\section*{A floating copper node under an electron beam}

A chain of copper links and vias is grounded at one end and broken at one via. An electron beam with a landing energy of 1 keV at a grounded pad now rests on a pad beyond the break. That part of the chain is one conducting node, and its charge can reach ground through a leakage resistance $R$. The task is to find the voltage at which the node settles.

The conventions are as follows. The elementary charge $q$ is positive. $V$ is the voltage of the node relative to its grounded surroundings. $I_b>0$ is the magnitude of the beam current. $Y>1$ is the mean number of secondary electrons that leave the surface per landing electron, before any of them is turned back. $E$ is the kinetic energy of a secondary just outside the surface, and $W$ is the work function. The secondaries have a spectrum proportional to $E/(E+W)^4$.

A secondary starts at potential $V$ and must reach surroundings at potential zero. It escapes if $E>qV$, whatever its direction. This condition is the total-energy barrier. Every secondary with less energy returns to the node. Let $F$ be the fraction that escapes. The result to be derived is
\begin{equation}
F(V)=\frac{W^2\,(W+3qV)}{(W+qV)^3},\qquad V\ge 0,
\label{F}
\end{equation}
\begin{equation}
Y\,F(V)-1=\frac{V}{I_bR}.
\label{balance}
\end{equation}

\textbf{Predict.} The node starts at $V=0$. Which sign does its voltage take first?

\textbf{Answer.} At $V=0$ every secondary escapes. Each landing brings in one electron and sends out $Y>1$ on average. The node loses electrons and becomes positive. A positive voltage holds back slow secondaries, so the charging current falls as $V$ rises.

\section*{First route: integrate the spectrum, then balance currents}

\subsection*{Step 1: normalise}

Write the probability density of the emission energy as $p(E)=A\,E/(E+W)^4$. With $u=E+W$,
\begin{equation}
\int_0^\infty\frac{E\,dE}{(E+W)^4}
=\int_W^\infty\left(\frac{1}{u^3}-\frac{W}{u^4}\right)du
=\frac{1}{2W^2}-\frac{1}{3W^2}=\frac{1}{6W^2}.
\end{equation}
Hence $A=6W^2$ and
\begin{equation}
p(E)=\frac{6W^2E}{(E+W)^4}.
\label{p}
\end{equation}

\subsection*{Step 2: cut off the slow electrons}

\textbf{Predict.} Which limit of the integral changes when the node is at $V>0$?

\textbf{Answer.} The lower limit rises from zero to $qV$. In terms of $u$ it becomes $U=W+qV$, so
\begin{equation}
F=6W^2\int_U^\infty\left(\frac{1}{u^3}-\frac{W}{u^4}\right)du
=\frac{3W^2}{U^2}-\frac{2W^3}{U^3}
=\frac{W^2(3U-2W)}{U^3}.
\end{equation}
Since $3U-2W=W+3qV$, this is equation (\ref{F}). At $V=0$ it gives $F=1$, as it must.

\subsection*{Step 3: balance the currents}

Count current as positive when it makes the node more positive. Three currents act on the node.

\begin{itemize}
\item Landing electrons contribute $-I_b$.
\item Escaping secondaries contribute $+YF\,I_b$.
\item Leakage to ground contributes $-V/R$.
\end{itemize}

Secondaries that return contribute nothing, because they leave and re-enter the same node. With a constant node capacitance $C$ to ground,
\begin{equation}
C\frac{dV}{dt}=I_b\,g(V),\qquad
g(V)=Y\,F(V)-1-\frac{V}{I_bR}.
\label{ode}
\end{equation}

\textbf{Predict.} What happens to $C$ in the steady state?

\textbf{Answer.} It drops out. Setting $dV/dt=0$ gives $g(V)=0$, which is equation (\ref{balance}). The capacitance sets the pace of charging and has no influence on the final voltage.

\subsection*{Step 4: show that the node settles there}

A root of $g$ is a settling voltage if the node moves towards it. The escaping fraction is an integral with lower limit $qV$, so
\begin{equation}
\frac{dF}{dV}=-q\,p(qV)=-\frac{6qW^2\,(qV)}{(W+qV)^4},
\end{equation}
which is negative for $V>0$. Both voltage-dependent terms of $g$ therefore fall as $V$ rises. At $V=0$ we have $g=Y-1>0$, and for large $V$ the leakage term makes $g$ negative. There is exactly one positive root $V^*$.

Below $V^*$ the voltage rises, and above it the voltage falls. A node that starts at zero climbs monotonically and remains below $V^*$. A bounded monotone solution of equation (\ref{ode}) tends to a zero of $g$, so it tends to $V^*$. This completes the first route.

\section*{Second route: three random numbers and a contracting map}

This route starts again from the spectrum. It finds $F$ by counting instead of integrating, and it finds the steady state by following one landing after another.

\subsection*{Step 1: squeeze the energy axis into a unit interval}

Define
\begin{equation}
t=\frac{W}{W+E},\qquad E=\frac{W(1-t)}{t},\qquad
\left|\frac{dE}{dt}\right|=\frac{W}{t^2}.
\end{equation}
Slow electrons have $t$ near 1, and fast ones have $t$ near 0.

\textbf{Predict.} What does the spectrum look like as a density in $t$?

\textbf{Answer.} Insert $E+W=W/t$:
\begin{equation}
\frac{E}{(E+W)^4}\left|\frac{dE}{dt}\right|
=\frac{W(1-t)}{t}\,\frac{t^4}{W^4}\,\frac{W}{t^2}
=\frac{t(1-t)}{W^2}.
\end{equation}
The density is proportional to $t(1-t)$, which is symmetric about the middle of the interval.

\subsection*{Step 2: recognise a median}

Draw three independent numbers, each uniform between 0 and 1. The middle one lies in a short interval $dt$ at $t$ when one number falls below $t$, one falls in $dt$, and one falls above. The three numbers can take these roles in $3!=6$ ways, so the probability is
\begin{equation}
6\,t\,(1-t)\,dt.
\end{equation}
This has the same shape as the spectrum in $t$. Two probability densities with the same shape are equal. The variable $t$ of a secondary is therefore distributed like the median of three uniform numbers.

\textbf{Predict.} How does the barrier condition $E>qV$ read in terms of this median?

\textbf{Answer.} Let $\tau=W/(W+qV)$. A larger $E$ means a smaller $t$, so the electron escapes when $t<\tau$. The median is below $\tau$ when at least two of the three numbers are below $\tau$. Exactly two have probability $3\tau^2(1-\tau)$, and all three have probability $\tau^3$. Hence
\begin{equation}
F=3\tau^2(1-\tau)+\tau^3=\tau^2(3-2\tau).
\label{tau}
\end{equation}
Putting back $\tau$ gives
\begin{equation}
F=\frac{W^2}{(W+qV)^2}\;\frac{3(W+qV)-2W}{W+qV}
=\frac{W^2(W+3qV)}{(W+qV)^3}.
\end{equation}
Equation (\ref{F}) appears again, and no integral has been evaluated.

\subsection*{Step 3: follow a single landing}

Let electrons land at equal intervals $q/I_b$. One elementary charge shifts the node by $\delta=q/C$. Just before a landing the voltage is $V$. The landing and the mean escape that follows it change the voltage to $V+\delta\,(YF(V)-1)$.

\textbf{Predict.} What does the leakage do before the next landing?

\textbf{Answer.} The node discharges exponentially with time constant $RC$. Over one interval the exponent is
\begin{equation}
a=\frac{q/I_b}{RC}=\frac{\delta}{I_bR}.
\end{equation}
The voltage just before the next landing is therefore
\begin{equation}
M(V)=e^{-a}\left[V+\delta\,(Y F(V)-1)\right].
\label{map}
\end{equation}

\subsection*{Step 4: show that repeated landings converge}

From $d\tau/dV=-q\tau^2/W$ and equation (\ref{tau}),
\begin{equation}
\frac{dF}{dV}=6\tau(1-\tau)\frac{d\tau}{dV}
=-\frac{6q}{W}\,\tau^3(1-\tau).
\end{equation}
Because $\tau(1-\tau)\le 1/4$ and $\tau^2\le 1$, the magnitude of this slope is at most $3q/(2W)$. Now require
\begin{equation}
\delta\le\frac{2W}{3qY}.
\label{small}
\end{equation}
Then $\delta Y\,|dF/dV|\le 1$, and the slope of the map obeys
\begin{equation}
0\le M'(V)=e^{-a}\left[1+\delta Y\frac{dF}{dV}\right]\le e^{-a}<1.
\end{equation}

\textbf{Predict.} Two copies of the node start at different voltages. What happens to their difference?

\textbf{Answer.} Each landing multiplies it by at most $e^{-a}$. Moreover, $M(0)=e^{-a}\delta(Y-1)>0$ and $M$ does not decrease, so non-negative voltages remain non-negative. The contraction mapping theorem then gives one fixed point $V_\delta$, which every non-negative starting voltage approaches.

\subsection*{Step 5: let the steps become small}

Set $M(V)=V$ in equation (\ref{map}), multiply by $e^{a}$ and divide by $\delta$:
\begin{equation}
Y F(V_\delta)-1=k\,V_\delta,\qquad
k=\frac{e^{\delta/(I_bR)}-1}{\delta}.
\label{fixed}
\end{equation}

\textbf{Predict.} What does $k$ become as $\delta\to0$?

\textbf{Answer.} The exponential gives $k\to1/(I_bR)$. The limit is taken by letting $C$ grow while $q$, $I_b$ and $R$ stay fixed.

The fixed point must also converge. Equation (\ref{fixed}) says $k=(YF(V)-1)/V$. While $YF>1$, the numerator is positive and falls with $V$, and the denominator rises. The quotient is continuous and strictly decreasing, so its inverse is continuous. Thus $V_\delta$ tends to the voltage that belongs to $k=1/(I_bR)$, and equation (\ref{balance}) follows. This completes the second route.

For finite steps, $e^a-1>a$ makes $k$ larger than $1/(I_bR)$. The voltage just before a landing then lies lower than the limiting value, because a larger $k$ belongs to a smaller $V$.

\section*{What each route assumes}

Both routes share these premises.

\begin{itemize}
\item The emitted secondaries follow the stated spectrum, with one value of $W$.
\item The total energy alone decides escape, and every electron below the barrier returns to the same node.
\item $Y$ does not depend on $V$. Backscattered electrons are left out of the model.
\item The node has one potential, and its leakage is ohmic with a return at zero voltage.
\item The grounded surroundings have the same work function as the node, so $V$ is also the potential difference between the points just outside the two surfaces.
\end{itemize}

The first route treats beam and emission as continuous currents. Its proof of settling also uses a constant capacitance and a start at $V=0$.

The second route replaces the continuous beam by equally spaced landings. It gives each landing its mean emission, evaluates $F$ at the voltage just before the landing, and completes the escape before the leakage acts. Its convergence proof uses a constant capacitance and condition (\ref{small}). Its last step uses the limit $\delta\to0$. The three random numbers carry no physical premise: they represent a density that the spectrum already fixes.

\textbf{Predict.} Which premise would you have to change if some returning secondaries landed on a pad outside the node?

\textbf{Answer.} The second shared premise. Those electrons would leave the node for good, and the fraction $F$ in the charge balance would no longer be the fraction above the barrier.

\section*{Use the result on the broken chain}

Take the exposed copper to be a (100) surface, with the compiled work function $W=$ 4.73 eV (Patra 2017). The beam current is 0.1 nA. The secondary yield is an assumed $Y=$ 1.5, so the voltages below belong to this model.

\subsection*{The perfect open}

Let $R\to\infty$. Equation (\ref{balance}) requires $F<1$ and $YF>1$ at every finite $R$, so $V$ stays bounded and the leakage term vanishes in the limit. What remains is $F=1/Y$.

To solve for the voltage, put $\tau=\frac12-\sin\theta$ in equation (\ref{tau}). The quadratic terms cancel:
\begin{equation}
F=\frac12-\frac32\sin\theta+2\sin^3\theta
=\frac{1-\sin3\theta}{2}.
\end{equation}
For $0<F\le1$ the angle that keeps $\tau$ between 0 and 1 gives
\begin{equation}
\tau=\frac12-\sin\left[\frac13\arcsin(1-2F)\right],\qquad
qV=W\left(\frac1\tau-1\right).
\label{inverse}
\end{equation}
With $F=1/Y$, the perfectly open node settles at 2.99 V. The landing energy is then higher by 0.30\% than at a grounded pad. The model keeps $Y$ fixed over this change.

\subsection*{From leakage to contrast}

Let the detector collect the same share of all escaping electrons from every pad. A pad on the grounded side has $V=0$ and gives a signal proportional to $Y$. A pad beyond the break gives $YF$. The relative loss of signal is
\begin{equation}
K=\frac{Y-YF}{Y}=1-F=\frac{s^2(3+s)}{(1+s)^3},\qquad s=\frac{qV}{W}.
\label{K}
\end{equation}

\textbf{Predict.} A small leakage resistance is doubled. Does the contrast double?

\textbf{Answer.} It becomes four times as large in the limit of small $R$. Equation (\ref{balance}) gives $V\le(Y-1)I_bR$, so $V\to0$ as $R\to0$. Then $F\to1$ and $V/(I_bR)\to Y-1$. Equation (\ref{K}) starts with $3s^2$, hence
\begin{equation}
\lim_{R\to0}\frac{K}{R^2}=3\left[\frac{(Y-1)\,qI_b}{W}\right]^2.
\end{equation}
At the other end, $K$ tends to $1-1/Y$. Solving equation (\ref{balance}) for four resistances gives this table.

\begin{center}
\begin{tabular}{ccc}
$R$ (G$\Omega$) & $V$ (V) & $K$ (\%)\\
\hline
1 & 0.0500 & 0.0325\\
10 & 0.466 & 2.27\\
100 & 1.94 & 20.4\\
1000 & 2.82 & 31.5\\
perfect open & 2.99 & 33.3
\end{tabular}
\end{center}

The full contrast $K$ is set against its two limits, the quadratic law for small $R$ and the perfect-open value $1-1/Y$, each drawn where it is the lower one. The yield $Y=$ 1.5, the beam current $I_b=$ 0.1 nA and the work function $W=$ 4.73 eV are held fixed. The contrast follows the quadratic law at small $R$ and levels off at large $R$, but it runs clearly below the corner at 32 G$\Omega$, where the limits meet.

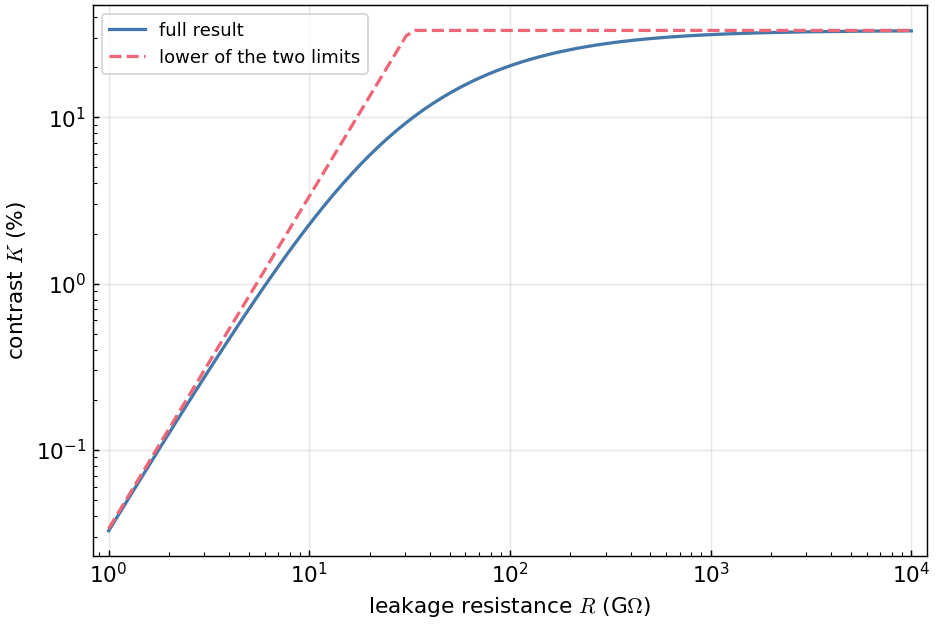

The second route can be checked at $R=$ 10 G$\Omega$. Assume a capacitance for which one elementary charge shifts the node by $\delta=$ 0.2 mV. This satisfies condition (\ref{small}). Equation (\ref{fixed}) gives 0.465932 V just before each landing, and equation (\ref{balance}) gives 0.465973 V.

\subsection*{From contrast back to leakage}

Suppose the floating pad gives 0.9 times the signal of a grounded pad. This ratio is $F$.

\textbf{Predict.} In which order do you find $V$ and $R$?

\textbf{Answer.} Equation (\ref{inverse}) first gives $V=$ 1.15 V from the ratio and $W$. Equation (\ref{balance}) then gives
\begin{equation}
R=\frac{V}{I_b\,(YF-1)},
\end{equation}
which is 32.9 G$\Omega$ in this model. The denominator is positive because $YF=$ 1.35.

\textbf{One last prediction.} The beam current is doubled and the leakage resistance is halved. Where does the node settle?

\textbf{Answer.} At the same voltage. At fixed $Y$ and $W$, current and resistance enter equation (\ref{balance}) through the product $I_bR$, which has not changed.